# Aliasing in an m-bit signature register

**Student:** A memory self-test reads $L$ words of $m$ bits and folds them into a register of $m$ bits. For $L\ge 2$ there are $2^{mL}$ possible streams and $2^m$ possible signatures, so two different streams must share a signature. Why should I trust a matching signature?

**Lecturer:** Your pigeonhole argument proves that some wrong streams escape. We will count them. The claim is that, if all nonzero error streams are equally likely, the probability of an escape is
$$P=\frac{2^{mL-m}-1}{2^{mL}-1},$$
and that $P\to 2^{-m}$ as $L\to\infty$ at fixed $m$.

## Premises

**Student:** Then state what the register does, clock by clock.

**Lecturer:** All bit arithmetic is modulo 2, so addition is exclusive-or and $v+v=0$ for every bit vector $v$. Words and register states are columns of $m$ bits. The word read at clock $t$ is $x_t$, with $t=1,\dots,L$, and the state after that clock is
$$s_t=A\,s_{t-1}+x_t .$$
Here $A$ is a fixed $m\times m$ matrix of bits that describes the shift and feedback wiring. The signature is $s_L$.

I assume four things:

1. $A$ is nonsingular modulo 2, so $A^{-1}$ exists.
2. The register and its clocking are free of faults, and every run starts from the same seed $s_0$.
3. The stored reference is the signature of the correct stream $x_1,\dots,x_L$.
4. When the memory fails, the error stream is drawn with equal probability from all nonzero error streams.

**Student:** What precisely is an error stream?

**Lecturer:** Let the faulty memory deliver $y_t$ where $x_t$ was due. Define $e_t=y_t+x_t$. A bit of $e_t$ is 1 where the delivered bit is wrong and 0 where it is right. The error stream is the list $e=(e_1,\dots,e_L)$, and it is nonzero when at least one bit in it is 1. Aliasing means that $e$ is nonzero while the faulty signature equals the reference.

## The data drop out

**Student:** The signature depends on the data pattern and on the seed. A checkerboard and a solid background can give different references. So the escape probability should depend on the pattern.

**Lecturer:** Follow the difference between the two runs. Let $s'_t$ be the state in the faulty run, so that
$$s'_t=A\,s'_{t-1}+x_t+e_t .$$
Define $d_t=s'_t+s_t$. Adding the two update rules gives
$$d_t=A(s'_{t-1}+s_{t-1})+x_t+x_t+e_t=A\,d_{t-1}+e_t .$$
The two copies of $x_t$ cancel because $x_t+x_t=0$. The seeds are equal, so $d_0=0$. Neither the data nor the seed is left in the rule for $d_t$.

**Student:** That is a rule for one clock. I need the end of the run.

**Lecturer:** Unroll it. The first steps are
$$d_1=e_1,\qquad d_2=Ae_1+e_2,\qquad d_3=A^2e_1+Ae_2+e_3 .$$
The general form is
$$d_n=\sum_{t=1}^{n}A^{n-t}e_t .$$
It holds for $n=1$. If it holds for $n$, then
$$d_{n+1}=A\sum_{t=1}^{n}A^{n-t}e_t+e_{n+1}=\sum_{t=1}^{n+1}A^{n+1-t}e_t ,$$
so it holds for $n+1$, and by induction for every $n\ge1$. The signatures agree when $d_L=0$. Aliasing is therefore the condition
$$\sum_{t=1}^{L}A^{L-t}e_t=0,\qquad e\neq0 .$$

**Student:** So a change of background can change the reference but leaves the set of missed error streams as it was.

**Lecturer:** Yes, because that condition contains $A$ and $e$ and nothing else. A change of background can still change which errors the memory makes. That enters through the fourth premise, where we have fixed the distribution of $e$.

## Counting the missed streams

**Student:** The condition is $m$ equations in $mL$ unknown bits. You will say that $m$ equations remove $m$ unknowns. But equations can be redundant, and then more streams escape.

**Lecturer:** They could be, so independence has to be shown. Choose any clock $k$ between 1 and $L$, and fix the other $L-1$ error words in any way you like. Move their terms to the right-hand side; modulo 2 no sign changes:
$$A^{L-k}e_k=\sum_{t\neq k}A^{L-t}e_t .$$
A power of a nonsingular matrix is nonsingular, so multiply by its inverse:
$$e_k=\left(A^{L-k}\right)^{-1}\sum_{t\neq k}A^{L-t}e_t .$$
For each choice of the other words there is one and only one $e_k$ that makes $d_L=0$. The other words hold $m(L-1)$ free bits. The number of streams with $d_L=0$ is therefore
$$2^{m(L-1)}=2^{mL-m}.$$

**Student:** That includes the stream with no error at all.

**Lecturer:** It does, since $e=0$ gives $d_L=0$. A correct memory with a correct signature is no escape, so we remove that one stream from the count. The number of aliasing streams is $2^{mL-m}-1$.

The same stream must leave the denominator. There are $2^{mL}$ error streams in total, and $2^{mL}-1$ of them are nonzero. Under the fourth premise each has probability $1/(2^{mL}-1)$. Adding the probabilities of the aliasing streams gives
$$P=\frac{2^{mL-m}-1}{2^{mL}-1}.$$

**Student:** I want to see one case in which I can name every missed stream.

**Lecturer:** Take $m=2$, $L=2$ and
$$A=\begin{pmatrix}0&1\\1&1\end{pmatrix}.$$
Its determinant is $-1$, which is 1 modulo 2, so $A$ is nonsingular. The condition is $Ae_1+e_2=0$, or $e_2=Ae_1$. Write the columns as pairs. The nonzero solutions are:

| $e_1$ | $e_2=Ae_1$ |
|---|---|
| $(1,0)$ | $(0,1)$ |
| $(0,1)$ | $(1,1)$ |
| $(1,1)$ | $(1,0)$ |

Three streams are missed out of $2^4-1$ nonzero ones, a fraction of $1/5$. The formula gives $(2^2-1)/(2^4-1)=1/5$ as well.

## What nonsingularity does

**Student:** You let me choose any $k$. I choose $k=L$. Then $A^{L-k}$ is the identity, and I never need the inverse of $A$. Your first premise looks idle.

**Lecturer:** For this count and this wiring you are right. The last word enters the state directly, so it can cancel whatever the earlier words left behind, even if $A$ is singular. The premise does work in two other places.

The first is an error confined to one word. If $e_k\neq0$ and all other words are right, then $d_L=A^{L-k}e_k$. With $A$ nonsingular this is nonzero, so every such error is detected, however many bits of the word are wrong. If $A$ is singular, there is a nonzero $v$ with $Av=0$. The error $e_k=v$ at any clock $k<L$ is then erased at the next clock.

The second is a different place for the input gates. Suppose the word is added before the shift and feedback:
$$r_t=A\,(r_{t-1}+x_t).$$
Repeating the subtraction of the two runs gives the final difference
$$\sum_{t=1}^{L}A^{L-t+1}e_t=A\,d_L ,$$
where $d_L$ is the sum we had before.

**Student:** If $A$ is nonsingular, $Ad_L=0$ means $d_L=0$, so the missed streams are the same. And if it is singular?

**Lecturer:** Let $A$ have rank $r<m$ modulo 2. The sum $d_L$ takes every value among the $2^m$ columns, because $e_L$ alone can produce each of them. Hence $Ad_L$ runs over the whole range of $A$, which has dimension $r$. By the rank–nullity theorem the linear map from $e$ to $Ad_L$ has a kernel of dimension $mL-r$. The missed fraction becomes
$$\frac{2^{mL-r}-1}{2^{mL}-1},$$
which is larger than $P$ because $r<m$. With nonsingular $A$ we have $r=m$, and both wirings give the same $P$.

## Long tests

**Student:** Here is what bothers me most. A longer test squeezes more bits into the same register. The number of missed streams grows without bound. Surely the escape probability should creep up towards 1.

**Lecturer:** The number of missed streams grows, and so does the number of streams that are caught. Compare $P$ with $2^{-m}$:
$$2^{-m}-P=\frac{2^{-m}\left(2^{mL}-1\right)-\left(2^{mL-m}-1\right)}{2^{mL}-1}.$$
In the numerator, $2^{-m}2^{mL}$ cancels $2^{mL-m}$, and $1-2^{-m}$ remains. So
$$2^{-m}-P=\frac{1-2^{-m}}{2^{mL}-1}.$$
The right-hand side is positive, so $P<2^{-m}$ for every finite $L$. It shrinks as $L$ grows, so $P$ does creep up, as you said. It tends to zero as $L\to\infty$, so the ceiling is $2^{-m}$ and not 1:
$$\lim_{L\to\infty}P=2^{-m}.$$

**Student:** And for a single word?

**Lecturer:** Put $L=1$. The numerator of $P$ is $2^0-1=0$, so nothing is missed. That agrees with the condition $d_1=e_1$: the register then holds the error word itself, added to the reference.

For later use, divide the gap by $2^{-m}$ to get the relative shortfall:
$$\delta=1-2^mP=\frac{2^m-1}{2^{mL}-1}.$$
For $L\ge2$ it obeys
$$\delta<2^{-m(L-1)} .$$
To prove this, multiply both sides by the positive number $2^{m(L-1)}(2^{mL}-1)$. The claim becomes $2^{mL}-2^{m(L-1)}<2^{mL}-1$, which is true because $2^{m(L-1)}>1$.

The number of words $L$ runs along the horizontal axis, and the curves give $2^mP$, the escape probability divided by its ceiling, for the fixed widths $m=1$, 2 and 3; only whole values of $L$ belong to a test. Each curve starts at zero for a single word and levels off towards 1, where $P$ equals $2^{-m}$. The wider the register, the fewer words it takes to come close to its ceiling.

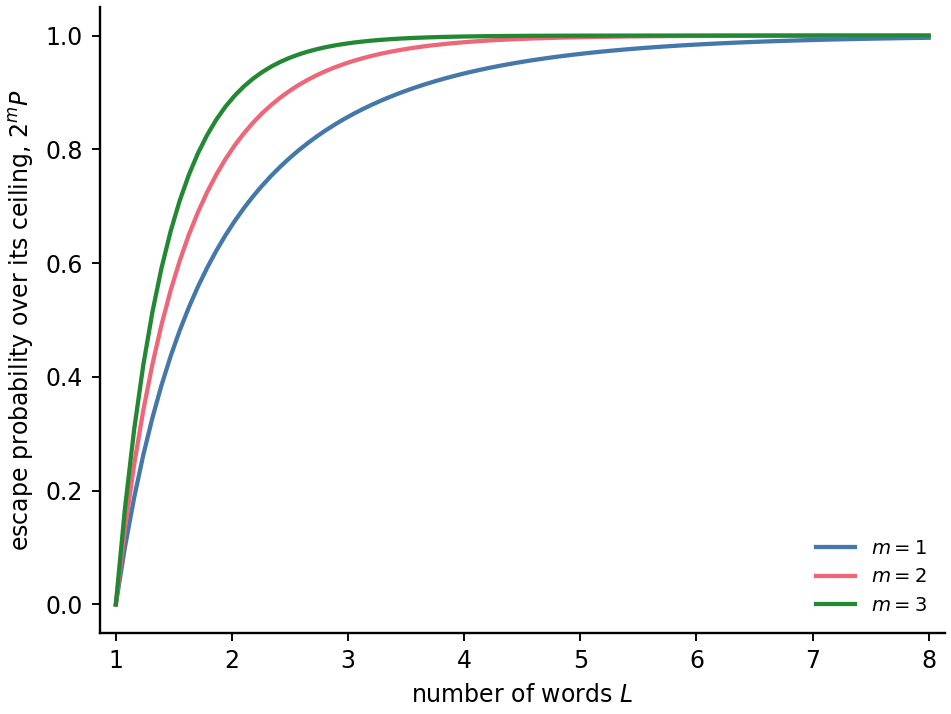

## Are the errors equally likely?

**Student:** Now the fourth premise. A memory with one broken data line does not choose evenly among all nonzero streams. Its errors sit on one line.

**Lecturer:** Then the number $P$ does not apply to that defect taken alone. I can construct an error that shows why. Let two words be wrong, at clocks $i<j$. The final difference is $A^{L-i}e_i+A^{L-j}e_j$. Setting it to zero and multiplying by the inverse of $A^{L-j}$ gives
$$e_j=A^{j-i}e_i .$$
A defect that produces this pair in every run is missed in every run, whatever $m$ is.

**Student:** That pair looks contrived. Could it come from one line?

**Lecturer:** It can. There are finitely many $m\times m$ bit matrices, so two of the powers $A,A^2,A^3,\dots$ must coincide, say $A^p=A^q$ with $p<q$. Multiply by the inverse of $A^p$ to find $A^T=I$ with $T=q-p$. Now take $j=i+T$, which fits into the test if $L>T$. The condition becomes $e_j=e_i$. A wrong bit on one line, repeated on the same line after $T$ clocks with no other error, leaves the signature unchanged.

**Student:** Then what is $P$ good for?

**Lecturer:** It is an average over the streams named in the premise. Part of it survives under a weaker premise. Suppose that one error word $e_k$ is uniformly distributed over its $2^m$ values and independent of all the others. The others may have any joint distribution. We showed that, for given other words, one value of $e_k$ makes $d_L=0$. Its probability is $2^{-m}$ whatever the other words are, so
$$\Pr(d_L=0)=2^{-m}.$$

**Student:** That probability includes the error-free stream again.

**Lecturer:** So remove it. Write $q=2^{-m}$ and let $p$ be the probability that $e=0$. The event $e=0$ is contained in the event $d_L=0$, so $p\le q$; with $m\ge1$ this also gives $p<1$. The probability of aliasing, given that there is an error, is
$$\frac{q-p}{1-p}=q-\frac{p(1-q)}{1-p}\le q .$$
So $2^{-m}$ is an upper bound under this weaker premise.

**Student:** Let me test that against the first result. If all $mL$ error bits are independent and fair, then $p=2^{-mL}$. The ratio is
$$\frac{2^{-m}-2^{-mL}}{1-2^{-mL}} .$$
Multiplying top and bottom by $2^{mL}$ gives $(2^{mL-m}-1)/(2^{mL}-1)$, which is $P$.

**Lecturer:** And it must be, because independent fair bits make all $2^{mL}$ streams equally likely. Given that the stream is nonzero, the remaining ones are still equally likely, which is the fourth premise.

**Student:** The feedback taps have not appeared in $P$ at all. Does the choice of taps matter?

**Lecturer:** Under the fourth premise, every nonsingular $A$ gives the same number of missed streams, hence the same $P$. The choice of $A$ decides which streams they are. You can see this in the two-word condition $e_j=A^{j-i}e_i$: another matrix can pair $e_i$ with another $e_j$. For a distribution that favours some streams, the choice can therefore change the escape probability.

## A register on the internal bus of a DRAM die

**Student:** Put numbers in. The internal bus of the die is 64 bits wide, and the register takes one bus word per clock.

**Lecturer:** Then $m$ = 64. Let one run of the self-test read $L$ = 4096 words before the signature is compared. As a model of the failing memory, keep the fourth premise: each failing run draws its error stream evenly from all nonzero streams. The ceiling on the escape probability is

$2^{-m}$ = 5.42 × 10⁻²⁰.

**Student:** That is the limit for $L\to\infty$. My test is finite.

**Lecturer:** Use the bound on the relative shortfall. Write $2^{-m(L-1)}=10^{-K}$ with
$$K=m(L-1)\log_{10}2 .$$
Here $K$ = 78893.9. The value of $P$ lies below the ceiling by a relative amount smaller than $10^{-K}$.

**Student:** One run says little about a production line. Suppose there are 10¹² failing runs.

**Lecturer:** Let $N$ be that number. Each failing run escapes with probability $P$, and expectations add whether or not the runs are independent. The expected number of escapes is $NP$, which is less than

$N\,2^{-m}$ = 5.42 × 10⁻⁸.

The probability of at least one escape is no larger than the sum of the separate escape probabilities, so it is also at most $NP$. For this model of equally likely error streams, the 64-bit register misses fewer than 5.42 × 10⁻⁸ failing runs on average out of 10¹².